\section*{Appendix: Wald boundaries for sequential cleanroom classification}

A particle counter draws air at a constant flow $Q$ from one sampling point, so that after a time $t$ it has examined the volume $V=Qt$. It registers each particle above a chosen size once and gives no false counts. The particles are placed independently in the air, with a constant mean number $c>0$ per volume. The cumulative count $N$ is then a Poisson process, and we take it to be watched without interruption and with no cap on the volume. The results below hold under these premises.

Two hypotheses are compared: $H_0$, that $c$ equals a reference value $c_0$, and $H_1$, that $c=rc_0$ with $r>1$. The length of a run and the true concentration are measured by the pure numbers
\begin{equation}
E=c_0V,\qquad m=c/c_0 .
\end{equation}
The mean count $mE$ is thus $E$ under $H_0$ and $rE$ under $H_1$. Accepting $H_0$ is called a pass and accepting $H_1$ a fail. The nominal risk of a fail under $H_0$ is $a>0$, that of a pass under $H_1$ is $b>0$, and $a+b<1$. Probabilities and averages at a given $m$ are written $\Pr_m$ and $\langle\cdot\rangle_m$, and a star marks a value at the moment of stopping.

\subsection*{Problem 1. The likelihood ratio of a record}

A record of length $E$ contains $N$ counts at the positions $0<E_1<\dots<E_N\le E$. Find the ratio of its likelihoods at two concentrations, and use it to relate the probabilities with which a run ends in a given outcome.

\paragraph{Solution.} A stretch of length $\Delta$ is empty with probability $e^{-m\Delta}$, and an element $dE_i$ holds a count with probability $m\,dE_i$. Disjoint stretches are independent and the empty ones add up to $E$, so the record has the probability density $f_m=m^Ne^{-mE}$. The positions have dropped out, and the likelihood ratio of $H_1$ to $H_0$ depends on the record through $N$ and $E$:
\begin{equation}\label{eq:L}
L=\frac{f_r}{f_1}=r^Ne^{-(r-1)E},\qquad \ln L=N\ln r-(r-1)E .
\end{equation}
Each count multiplies $L$ by $r$, and between counts $L$ falls continuously.

A stopping rule decides from the record up to $E$ whether the run ends at $E$. It selects which records are complete, but it does not alter their densities. Summing $f_{m'}=(f_{m'}/f_m)f_m$ over the complete records with an outcome $D$ gives Wald's likelihood-ratio identity,
\begin{equation}\label{eq:id}
\Pr\nolimits_{m'}(D)=\left\langle \mathbf{1}_D\,(m'/m)^{N_*}e^{-(m'-m)E_*}\right\rangle_m .
\end{equation}
Here $D$ is any outcome reached at finite $E_*$, and $\mathbf{1}_D$ is one on the records that lead to it and zero on the others.

\subsection*{Problem 2. From two thresholds to a band}

Choose thresholds $0<B<1<A$. Sampling continues while $B<L<A$, ends in a pass when $L\le B$, and ends in a fail when $L\ge A$. Express this rule in terms of the count, show that the run ends, and find the values that $L$ can have at the end.

\paragraph{Solution.} Since $\ln r>0$, dividing Eq.~\eqref{eq:L} for $\ln L$ by it preserves inequalities. Define
\begin{equation}\label{eq:def}
s=\frac{r-1}{\ln r},\quad h_0=-\frac{\ln B}{\ln r},\quad h_1=\frac{\ln A}{\ln r},\quad Y=\frac{\ln L}{\ln r}=N-sE .
\end{equation}
The run starts at $Y=0$ and continues while $-h_0<Y<h_1$. In the plane of $E$ and $N$ this is a band between two parallel lines of slope $s$, with vertical width $w=h_0+h_1$. Writing $s=\int_0^1 r^u\,du$ shows that $1<s<r$. The drift of $Y$, which is $m-s$ per unit of $E$, therefore points to the lower line under $H_0$ and to the upper line under $H_1$.

Divide the $E$ axis into stretches of length $w/s$. Each is empty with probability $q=e^{-mw/s}>0$, independently of the others. An empty stretch lowers $Y$ by $w$ and so ends any run still in progress. The probability of outlasting $j$ stretches is at most $(1-q)^j$, which tends to zero. Hence the run ends with probability one, and the geometric series gives the finite bound $\langle E_*\rangle_m\le w/(sq)$.

Because $Y$ falls continuously and rises in unit jumps, it meets the lower line without overshoot and crosses the upper line by less than one count:
\begin{equation}\label{eq:end}
\begin{aligned}
\text{pass:}&\quad Y_*=-h_0, && L_*=B,\\
\text{fail:}&\quad h_1\le Y_*<h_1+1, && A\le L_*<rA .
\end{aligned}
\end{equation}

\subsection*{Problem 3. The Wald boundaries}

Relate the attained risks $a'=\Pr_1(\text{fail})$ and $b'=\Pr_r(\text{pass})$ to the thresholds. Choose the thresholds so that these risks would equal $a$ and $b$ if there were no overshoot, and write down the resulting lines.

\paragraph{Solution.} Put $m=1$ and $m'=r$ in Eq.~\eqref{eq:id}, so that the weight in the average is $L_*$. Taking for $D$ first a pass and then a fail, and using the fact that one of the two occurs with probability one, we obtain
\begin{equation}\label{eq:risk}
b'=B(1-a'),\qquad 1-b'=Ka' .
\end{equation}
Here $K$ is the mean of $L_*$ over the failed runs under $H_0$, and Eq.~\eqref{eq:end} confines it to $A\le K<rA$. Leaving out the overshoot means replacing $K$ by $A$. The requirements $a'=a$ and $b'=b$ then give
\begin{equation}\label{eq:AB}
B=\frac{b}{1-a},\qquad A=\frac{1-b}{a},
\end{equation}
and the premise $a+b<1$ ensures $B<1<A$. Insertion into Eq.~\eqref{eq:def} yields the Wald boundaries
\begin{equation}\label{eq:wald}
\begin{aligned}
N_-(E)&=\frac{(r-1)E+\ln[b/(1-a)]}{\ln r},\\
N_+(E)&=\frac{(r-1)E+\ln[(1-b)/a]}{\ln r},
\end{aligned}
\qquad E=c_0V .
\end{equation}
Sampling continues while $N_-<N<N_+$. It ends in a pass as soon as $N\le N_-$ and in a fail as soon as $N\ge N_+$. The slope of the lines is set by $r$, whereas the risks enter through the intercepts. Since a count cannot be negative, a pass needs at least the volume $h_0/(sc_0)$ at which $N_-$ reaches zero.

\subsection*{Problem 4. The risks that are attained}

Keep the thresholds of Eq.~\eqref{eq:AB} and restore the overshoot. Bound $a'$, $b'$ and their sum.

\paragraph{Solution.} Eliminating $b'$ from Eq.~\eqref{eq:risk} gives $a'=(1-B)/(K-B)$, which decreases with $K$ and equals $a$ at $K=A$. The range of $K$ and the first relation of Eq.~\eqref{eq:risk} therefore imply
\begin{equation}\label{eq:ab}
\frac{1-B}{rA-B}<a'\le a,\qquad b\le b'=b\,\frac{1-a'}{1-a}<\frac{b}{1-a}.
\end{equation}
The overshoot lowers the risk of a false fail and raises the risk of a false pass. Their sum obeys
\begin{equation}
a'+b'=B+(1-B)a'\le B+(1-B)a=a+b .
\end{equation}
If each nominal risk has to be a ceiling, the wider band with $B=b$ and $A=1/a$ serves, because Eq.~\eqref{eq:risk} then gives $b'\le b$ and $a'\le 1/K\le a$. The remaining problems keep the thresholds of Eq.~\eqref{eq:AB}.

\subsection*{Problem 5. A concentration that fits neither hypothesis}

Let $P(m)$ be the probability of a pass at an arbitrary $m$. Show that it does not increase with $m$, and bound it for $m\ne s$.

\paragraph{Solution.} A Poisson process of rate $m'>m$ is the sum of one of rate $m$ and an independent one of rate $m'-m$. With this construction the count at rate $m'$ is nowhere below the count at rate $m$. If the larger count meets the lower line before the upper one, the smaller count has met the lower line no later and has stayed below the upper one. Hence $P(m')\le P(m)$. The risk of a pass is thus at most $b'$ for all $c\ge rc_0$, and the risk of a fail is at most $a'$ for all $c\le c_0$.

For the bounds, define $z>0$ by
\begin{equation}\label{eq:z}
\frac{m}{s}=\frac{\ln z}{z-1}=\left(\int_0^1 z^u\,du\right)^{-1}.
\end{equation}
The right side falls steadily from infinity to zero as $z$ grows, so there is one root. It has $z>1$ for $m<s$ and $z<1$ for $m>s$; in particular $z=r$ at $m=1$ and $z=1/r$ at $m=r$. With $m'=mz$ the weight in Eq.~\eqref{eq:id} becomes $z^{N_*}e^{-m(z-1)E_*}=z^{Y_*}$. The run ends with probability one at the rate $m'$ too, so that
\begin{equation}\label{eq:one}
\langle z^{Y_*}\rangle_m=1 .
\end{equation}
The passed runs contribute $Pz^{-h_0}$ to this average. By Eq.~\eqref{eq:end} the failed runs contribute $(1-P)z^y$ with some $y$ between $h_1$ and $h_1+1$. Solving for $P$ gives the function
\begin{equation}\label{eq:Py}
P_y=\frac{z^y-1}{z^y-z^{-h_0}},\qquad P_{h_1}\le P(m)\le P_{h_1+1}.
\end{equation}
The inequalities follow because $1-P_y=|1-z^{-h_0}|/|z^y-z^{-h_0}|$ decreases with $y>0$ on either side of $z=1$.

\subsection*{Problem 6. Bounds on the mean length of a run}

Bound $\langle E_*\rangle_m$ for $m\ne s$, specialise the result to $H_0$, and treat the case $m=s$ of zero drift.

\paragraph{Solution.} The quantity $Y-(m-s)E$ is a martingale. Since $Y$ is bounded up to the stop and $\langle E_*\rangle_m$ is finite, the optional stopping theorem gives
\begin{equation}
\langle Y_*\rangle_m=(m-s)\langle E_*\rangle_m .
\end{equation}
Regard $Y=\ln\xi/\ln z$ as a function of $\xi=z^Y$, and consider the straight line through its points at $Y=-h_0$ and $Y=y$. By Eq.~\eqref{eq:one} the average of this linear function over the final states is its value at $\xi=1$, namely $y(1-P_y)-h_0P_y$.

For $z>1$ the curve is concave, so it lies above the line between the two points and below it outside. No final state lies strictly between the points when $y=h_1$, and none lies outside them when $y=h_1+1$. The first choice thus bounds $\langle Y_*\rangle_m$ from above and the second from below, and division by $m-s<0$ reverses both bounds. For $z<1$ the curve is convex and $m-s>0$, which leads to the same result:
\begin{equation}\label{eq:F}
F_{h_1}\le\langle E_*\rangle_m\le F_{h_1+1},\qquad F_y=\frac{y(1-P_y)-h_0P_y}{m-s}.
\end{equation}
Under $H_0$ we have $z=r$, and $z^y$ takes the values $A$ and $rA$ in the two bounds. They become
\begin{equation}\label{eq:G}
\begin{gathered}
\frac{G(A)}{r-1-\ln r}\le\langle E_*\rangle_1\le\frac{G(rA)}{r-1-\ln r},\\
G(\xi)=-\frac{(\xi-1)\ln B+(1-B)\ln\xi}{\xi-B}.
\end{gathered}
\end{equation}
In terms of the nominal risks, $G(A)=(1-a)\ln[(1-a)/b]+a\ln[a/(1-b)]$.

At $m=s$ both $Y$ and $Y^2-sE$ are martingales, so $\langle Y_*\rangle_s=0$ and $\langle Y_*^2\rangle_s=s\langle E_*\rangle_s$. By Eq.~\eqref{eq:end}, every final state has $(Y_*+h_0)(Y_*-h_1)\ge0$ and $(Y_*+h_0)(Y_*-h_1-1)\le0$. Averaging these two inequalities gives
\begin{equation}\label{eq:zero}
\frac{h_0h_1}{s}\le\langle E_*\rangle_s\le\frac{h_0(h_1+1)}{s}.
\end{equation}

\subsection*{Problem 7. Closed forms that include the overshoot}

Find $P(m)$ and $\langle E_*\rangle_m$ as finite sums.

\paragraph{Solution.} Let $x=h_1-Y$ be the distance below the upper line. It starts at $h_1$, grows at the rate $s$, and drops by one at each count. The run passes at $x=w$ and fails at $x\le0$. Let $p(x)$ be the probability of a pass and $\ell(x)$ the mean remaining length from the state $x$. In a step $dE$ the state moves to $x-1$ with probability $m\,dE$ and otherwise to $x+s\,dE$, while the length grows by $dE$. With $\lambda=m/s$, the terms of first order in $dE$ give
\begin{equation}\label{eq:delay}
\begin{aligned}
p'(x)&=\lambda[p(x)-p(x-1)],\\
\ell'(x)&=\lambda[\ell(x)-\ell(x-1)]-1/s .
\end{aligned}
\end{equation}
Both functions vanish for $x\le0$ and are continuous on $0<x\le w$, with $p(w)=1$ and $\ell(w)=0$. Integration over successive unit intervals fixes each of them once its limit at $x\to0^+$ is chosen, so one condition at $w$ suffices.

Define $W(x)=0$ for $x<0$, and otherwise
\begin{equation}\label{eq:W}
W(x)=\sum_{k=0}^{\lfloor x\rfloor}g_k(x),\qquad g_k(x)=\frac{[-\lambda(x-k)]^k}{k!}\,e^{\lambda(x-k)},
\end{equation}
where $\lfloor x\rfloor$ is the integer part. Differentiation gives $g_0'=\lambda g_0$ and $g_k'(x)=\lambda g_k(x)-\lambda g_{k-1}(x-1)$ for $k\ge1$. Each new term starts from zero at $x=k$, so $W$ is continuous for $x>0$ and solves the first of Eqs.~\eqref{eq:delay} with $W(0)=1$.

Let $U(x)=\int_0^xW(u)\,du$. Integrating the equation for $W$ once gives $U'(x)=1+\lambda[U(x)-U(x-1)]$, so $-U/s$ solves the second of Eqs.~\eqref{eq:delay}. Adding this relation at $x$, $x-1$ and so on, with $U'=W$, gives
\begin{equation}
U(x)=\frac{1}{\lambda}\sum_{j=0}^{\lfloor x\rfloor}[W(x-j)-1].
\end{equation}
The conditions at $w$ select $p(x)=W(x)/W(w)$ and $\ell(x)=[p(x)U(w)-U(x)]/s$. At the starting point $x=h_1$ these are
\begin{equation}\label{eq:closed}
P(m)=\frac{W(h_1)}{W(w)},\qquad \langle E_*\rangle_m=\frac{P(m)\,U(w)-U(h_1)}{s}.
\end{equation}

\subsection*{Problem 8. A plan for an ISO 5 chemical-delivery room}

The ISO 5 limit is given as $c_L=3520$~m$^{-3}$ for particles of $500$~nm and larger, and the counter draws $500$~cm$^3$/s. Design a plan with $r=1.5$, $a=0.1$ and $b=0.05$ in which $b$ is the nominal risk of passing a room at the limit. State the rule in terms of time.

\paragraph{Solution.} The limit has to be the concentration of $H_1$, so $c_0=c_L/r=2347$~m$^{-3}$. Equations~\eqref{eq:AB} and \eqref{eq:def} give $A=9.50$, $B=0.0556$ and $s=1.233$. Both lines rise at the rate $\nu=sc_0Q=1.447$~s$^{-1}$, and Eq.~\eqref{eq:wald} reads
\begin{equation}
N_-=\nu t-7.13,\qquad N_+=\nu t+5.55.
\end{equation}
A run still in progress fails if its $n$th count arrives no later than $(n-h_1)/\nu$. It passes if the count stands at $n$ when the time reaches $(n+h_0)/\nu$.
\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & latest arrival for a fail (s) & time of a pass (s)\\
\hline
0 & none & $4.9$\\
10 & $3.1$ & $11.8$\\
20 & $10.0$ & $18.7$\\
30 & $16.9$ & $25.7$\\
\hline
\end{tabular}
\end{center}
The first row is the shortest possible pass. A fail needs at least $6$ counts, the smallest whole number above $h_1$.

\subsection*{Problem 9. The room close to its limit}

A model of this room has an assumed steady concentration $c=0.9\,c_L$. Find the attained risks of the plan, the probability that the model room passes, and the mean sampling time. Then design a plan that fails this room with a probability of at most $a$, and find how its mean volume grows as the margin to the limit shrinks.

\paragraph{Solution.} The mean time is $\langle t_*\rangle=\langle E_*\rangle_m/(c_0Q)$. Equation~\eqref{eq:closed} gives the following values.
\begin{center}
\begin{tabular}{lccc}
\hline
case & $c/c_L$ & $P$ & $\langle t_*\rangle$ (s)\\
\hline
$H_0$ & $0.667$ & $0.913$ & $21.9$\\
zero drift & $0.822$ & $0.452$ & $29.0$\\
model room & $0.9$ & $0.196$ & $24.3$\\
$H_1$ & $1$ & $0.0507$ & $16.7$\\
\hline
\end{tabular}
\end{center}
The attained risks are $a'=0.0873$ and $b'=0.0507$, the first below and the second above its nominal value, in agreement with Eq.~\eqref{eq:ab}. By Problem 5, a room at or above the limit passes with a probability of at most $b'$. The run at zero drift is the longest of the four on average, and its mean time lies between the bounds $27.4$~s and $32.3$~s from Eq.~\eqref{eq:zero}.

The concentration $c/c_L$ is varied continuously in the figure, which shows the mean time from Eq.~\eqref{eq:closed} between the bounds of Eq.~\eqref{eq:F} for the plan with $r=1.5$, $a=0.1$, $b=0.05$ and $Q=500$~cm$^3$/s. The mean time peaks between the two hypotheses, near zero drift, and falls on either side as the count drifts more quickly towards one of the lines. The bounds merge at low concentration, where almost every run ends in a pass and so has no overshoot.

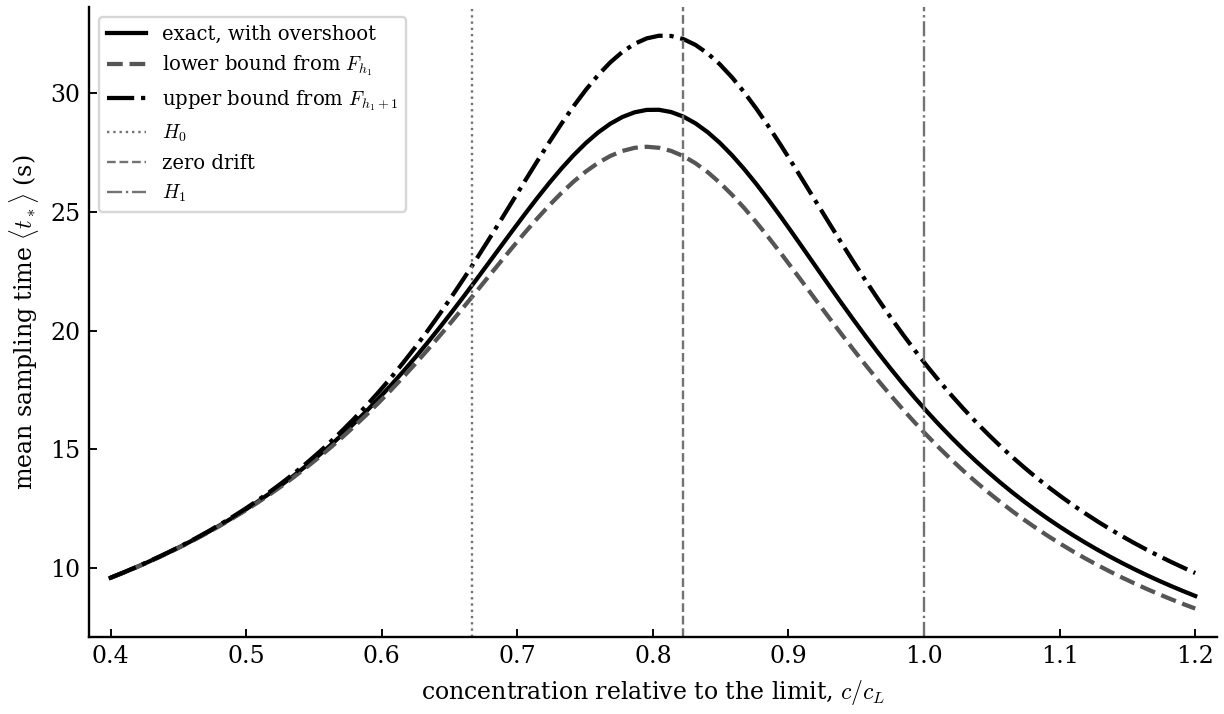

The model room has $m=1.35$, for which Eq.~\eqref{eq:z} gives $z=0.832$. Equation~\eqref{eq:Py} places its pass probability between $0.191$ and $0.205$, and Eq.~\eqref{eq:F} places its mean time between $22.8$~s and $27.3$~s; both intervals contain the tabulated values. Although this room is below the limit, it has $m>s$, so its count drifts towards the upper line and it fails with probability $0.804$. The ceiling $a$ on false fails covers $c\le c_0$, a range that does not include this room.

To include it, move $c_0$ to the room's concentration and keep $H_1$ at the limit, so that $r=1.111$. The thresholds $A$ and $B$ are unchanged, and the lines become
\begin{equation}
N_-=\nu t-27.4,\qquad N_+=\nu t+21.4,
\end{equation}
now with $\nu=1.670$~s$^{-1}$. By Eq.~\eqref{eq:ab} the model room fails with a probability between $0.0899$ and $0.1$, and a room at the limit passes with a probability between $0.05$ and $0.0506$. By Eq.~\eqref{eq:G} the mean time for the model room lies between $261$~s and $265$~s, which corresponds to a volume between $0.130$~m$^3$ and $0.133$~m$^3$. The lower bound is $10.7$ times the mean under the first plan.

For a general margin $\delta=1-c/c_L$ this design has $c_0=(1-\delta)c_L$ and $r=1/(1-\delta)$. As $\delta\to0$, the ratio $(r-1-\ln r)/\delta^2$ tends to $1/2$ and $G(rA)$ tends to $G(A)$. The two bounds of Eq.~\eqref{eq:G} then have the same leading term,
\begin{equation}
\langle V_*\rangle\sim\frac{2G(A)}{c_L\,\delta^2},
\end{equation}
with $G(A)=2.38$ for the chosen risks. In this limit, halving the margin between the room and its class limit multiplies the mean sampled volume by four.